**Elastic dipole repulsion of like steps**

Two parallel steps of the same sign on a crystal surface each strain the solid beneath them, and the strain of one does work on the loads of the other. The resulting energy per unit step length is derived here for an isotropic half-space. It is positive and falls as the inverse square of the step distance.

**1. Premises and conventions**

The solid fills z < 0, and its surface z = 0 has the outward normal +z. The steps run along y, and nothing depends on y. The solid is linear elastic and isotropic with Young's modulus E and Poisson ratio ν, and it deforms in plane strain, u_y = 0. Elastic stability requires E > 0 and −1 < ν < 1/2.

The stepped surface is replaced by the plane z = 0, which is the leading order in h/L for step height h and step distance L. A step then enters through the traction t(x) = (t_x, t_z) that it exerts on the half-space. This traction has zero net force and is represented by its first moments

d_x = ∫ x t_x dx,  d_z = ∫ x t_z dx.

Both are force-dipole moments per unit step length and have the unit of a force. Since the net force vanishes, they do not depend on the origin of x. The loads move with their step but do not change with the elastic displacement. Like steps both descend in the same direction and have the same d_x and d_z.

**2. The normal moment follows from the surface stress**

Let a step at x = 0 descend towards +x. The upper terrace, at x < 0, lies at height h, and the lower terrace lies at height 0. Both are the same crystal face and have the same surface stress τ, the force per unit length across a cut perpendicular to x, counted positive when tensile.

Consider the piece of material above z = 0, including its surface layers, between cuts at x = −w and x = +w on either side of the step core. Apart from the surface stress, the end cuts are taken to carry no force. Three forces per unit length act on the piece:

- the upper terrace pulls with −τ along x at height h;
- the lower terrace pulls with +τ along x at height 0;
- the half-space reacts with −t(x) at z = 0.

The two terrace forces cancel, so force balance gives ∫ t dx = 0, as premised. The y component of a torque is z F_x − x F_z. The upper terrace contributes −τh, the lower terrace contributes zero, and the reaction contributes +∫ x t_z dx = d_z. Torque balance therefore gives

−τh + d_z = 0, so **d_z = τh**.

For a step that ascends towards +x the sign of d_z is reversed.

A smooth step profile ζ(x) of small slope, falling from h to 0, gives the same result. The surface stress acts along the local tangent, and the change of its direction loads the solid with t_z = τζ″ to first order in the slope. Integration by parts gives

∫ x τζ″ dx = [x τζ′] − τ ∫ ζ′ dx = 0 − τ(0 − h) = τh.

Force and torque balance do not fix d_x. It remains a parameter of the step core.

**3. Response of the surface to a periodic load**

Take one Fourier component, in which all fields vary as e^{ikx} with k > 0. The Airy function

φ = (α + βz) e^{kz} e^{ikx}

satisfies the biharmonic equation and decays into the solid. The stresses follow from σ_xx = ∂²φ/∂z², σ_zz = ∂²φ/∂x² and σ_xz = −∂²φ/∂x∂z. With the common factor e^{ikx} omitted,

σ_xx = (k²α + 2kβ + k²βz) e^{kz},
σ_zz = −k²(α + βz) e^{kz},
σ_xz = −ik(kα + β + kβz) e^{kz}.

The outward normal is +z, so the applied tractions are t_z = σ_zz and t_x = σ_xz at z = 0:

t_z = −k²α,  t_x = −i(k²α + kβ).

Solving for the two constants gives

k²α = −t_z,  kβ = t_z + i t_x.

In plane strain, ε_yy = 0 requires σ_yy = ν(σ_xx + σ_zz). Hooke's law then becomes

ε_xx = [(1+ν)/E] [(1−ν)σ_xx − νσ_zz],
ε_zz = [(1+ν)/E] [(1−ν)σ_zz − νσ_xx].

*Tangential displacement.* At the surface ε_xx = ik u_x, hence

ik u_x = [(1+ν)/E] [k²α + 2(1−ν)kβ]
 = [(1+ν)/E] [(1−2ν) t_z + 2(1−ν) i t_x].

*Normal displacement.* The displacement vanishes at great depth, so u_z(0) is the integral of ε_zz from z = −∞ to 0. The bracket in ε_zz is

(1−ν)σ_zz − νσ_xx = −(k²α + 2νkβ + k²βz) e^{kz}.

With ∫ e^{kz} dz = 1/k and ∫ z e^{kz} dz = −1/k² over this range,

u_z = [(1+ν)/E] [−kα + (1−2ν)β]
 = [(1+ν)/(Ek)] [2(1−ν) t_z + (1−2ν) i t_x].

Define

B = 2(1−ν²)/E,  C = (1+ν)(1−2ν)/E.

The surface response is then

u_x = (B/k) t_x − (iC/k) t_z,
u_z = (iC/k) t_x + (B/k) t_z.

Real loads must produce real displacements, so the coefficients at −k are the complex conjugates of those at k. For either sign of k the response matrix M(k) therefore has the diagonal elements B/|k| and the off-diagonal elements M_xz = −iC/k and M_zx = +iC/k. It is Hermitian.

**4. Energy of two loads**

Let t be the total traction and u the surface displacement it causes. The stored elastic energy per unit length is ½∫ t·u dx by Clapeyron's theorem. The energy of the loads changes by −∫ t·u dx, because the loads stay fixed during the displacement. The total is

W = ½∫ t·u dx − ∫ t·u dx = −½∫ t·u dx.

Now put t = t₁ + t₂ and u = u₁ + u₂, where u₁ is caused by t₁ and u₂ by t₂. The terms with equal indices are the self-energies of the steps and do not depend on L. The two mixed terms are equal because M is Hermitian and the integrals are real. The interaction energy per unit length is therefore

U = −∫ t₂·u₁ dx.

**5. Evaluation for like steps**

A point dipole is approached through a load of finite width a. Let

δ_a(x) = (a/π)/(x² + a²),

which has unit area and the Fourier transform e^{−a|k|}. With d = (d_x, d_z), the loads of steps at x = 0 and x = L are

t₁(x) = −d δ_a′(x),  t₂(x) = −d δ_a′(x − L).

The minus sign gives the correct first moment in the limit of a point dipole, since −∫ x δ′(x) dx = 1. With the convention f(x) = ∫ f̂(k) e^{ikx} dk/2π, the transforms are

t̂₁ = −ik d e^{−a|k|},  t̂₂ = −ik d e^{−a|k|} e^{−ikL}.

Parseval's theorem gives

U = −∫ t̂₂*·M t̂₁ dk/2π
 = −∫ k² e^{−2a|k|} e^{ikL} (d·M d) dk/2π.

In d·M d the off-diagonal terms cancel:

d·M d = (B/|k|)(d_x² + d_z²) + d_x d_z (−iC/k + iC/k) = (B/|k|)(d_x² + d_z²).

The remaining integrand contains |k|, so its part odd in k vanishes and

U = −(B/π)(d_x² + d_z²) ∫₀^∞ k e^{−2ak} cos(kL) dk.

The integral is the real part of ∫₀^∞ k e^{−(2a−iL)k} dk = 1/(2a − iL)², which is (4a² − L²)/(4a² + L²)². Hence

U = (B/π)(d_x² + d_z²)(L² − 4a²)/(L² + 4a²)².

In the limit a → 0 at fixed L, and with B inserted,

**U(L) = 2(1 − ν²)(d_x² + d_z²)/(πE L²),  d_z = τh.**

The stability conditions make 1 − ν² positive. The energy is therefore positive whenever the dipole moments are not both zero, whatever their signs. The force per unit length between the two steps is −dU/dL = 2U/L, a repulsion.

**6. The same result from the strain field**

The displacement caused by the first step gives a direct reading of the sign. The diagonal response yields

û₁ = −i sgn(k) B d e^{−a|k|},

and its inverse transform is

u₁(x) = (B d/π) ∫₀^∞ e^{−ak} sin(kx) dk = (B d/π) x/(x² + a²).

The off-diagonal response adds terms proportional to δ_a(x), which vanish at x ≠ 0 as a → 0. Away from the step the displacement is therefore u₁ = B d/(πx), with the gradient

du₁/dx = −B d/(πx²).

For a point dipole at L, the interaction energy is

U = −∫ t₂·u₁ dx = ∫ d·u₁(x) δ′(x − L) dx = −d·du₁/dx at x = L.

Inserting the gradient gives U = B(d_x² + d_z²)/(πL²), in agreement with Section 5. For d_x > 0 the tangential forces of a step point away from its centre. They compress the surface at the second step, whose own forces act to stretch it. The work of the second load is negative, and the energy rises.

**7. Equidistant steps**

Linear elasticity makes W quadratic in the loads, so the interaction energy of many steps is the sum over pairs. In an infinite train of like steps with spacing L, each step has two neighbours at distance nL for every n ≥ 1, and each pair energy is shared by two steps. The interaction energy per step and unit length is

e = ½ · 2 Σ U(nL) = U(L) Σ 1/n² = (π²/6) U(L),

where the sums run over n = 1, 2, 3, …

**8. Illustration: a model of Cu(111) steps at 3 nm spacing**

The compiled room-temperature stiffnesses of Cu are C11 = 168.3 GPa, C12 = 121.2 GPa and C44 = 75.7 GPa (Blaschke). The derivation needs an isotropic solid. The model takes the isotropic solid whose stiffness tensor has the same two linear rotational invariants as the cubic one. With summation over repeated indices, these invariants are

C_iijj = 3C11 + 6C12 = 9κ,
C_ijij = 3C11 + 6C44 = 3κ + 10G,

where κ is the bulk modulus and G the shear modulus of the isotropic solid. Solving gives

κ = (C11 + 2C12)/3 = 137 GPa,
G = (C11 − C12 + 3C44)/5 = 54.8 GPa.

The constants used in the energy are then

E = 9κG/(3κ + G) = 145 GPa,
ν = (3κ − 2G)/[2(3κ + G)] = 0.323.

The step parameters are assumed: surface stress τ = 1 N/m, step height h = 0.2 nm and tangential moment d_x = 1 eV/nm. The normal moment is

d_z = τh = 1.25 eV/nm.

At L = 3 nm the ratio h/L is 0.0667, and the energy of one pair is

U = 2(1 − ν²)(d_x² + d_z²)/(πE L²) = 0.179 meV/nm.

The surface-stress moment contributes the fraction d_z²/(d_x² + d_z²) = 0.609 of this energy. The repulsive force of the pair is 2U/L = 0.119 meV/nm² per unit step length. In an infinite train with the same spacing, the interaction energy per step is

e = (π²/6)U = 0.294 meV/nm.

These energies and the force belong to the model with the assumed τ, h and d_x.

Three parallel straight lines on the logarithmic axes show the common 1/L² decay, with the train above the single pair and the pair without a tangential moment below it. Plotted against the step spacing L are the energy e per step of an infinite train and the pair energy U, both with d_x = 1 eV/nm, and the pair energy for d_x = 0. The elastic constants of the Cu model, τ = 1 N/m and h = 0.2 nm are held fixed.

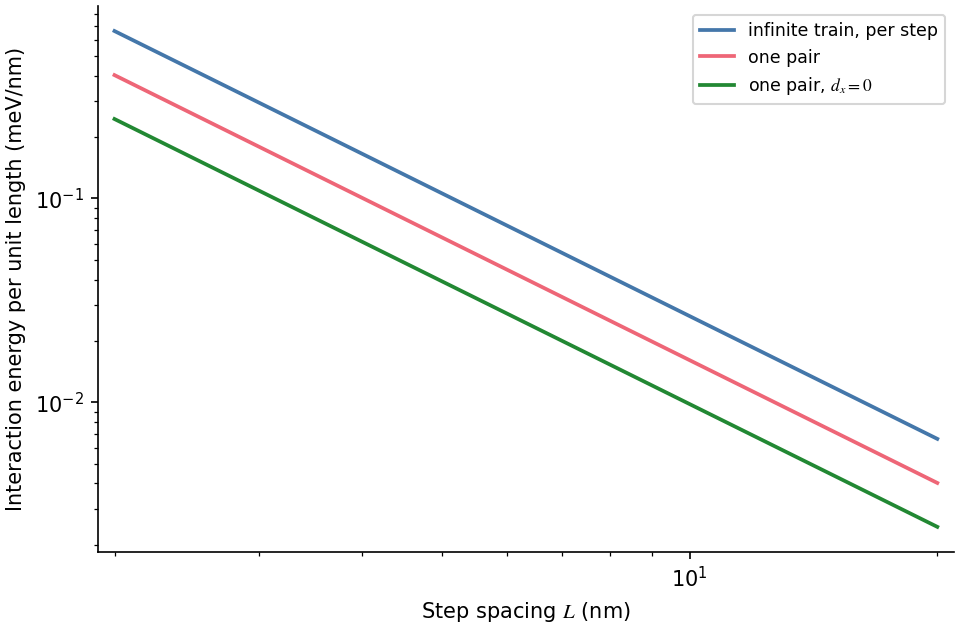

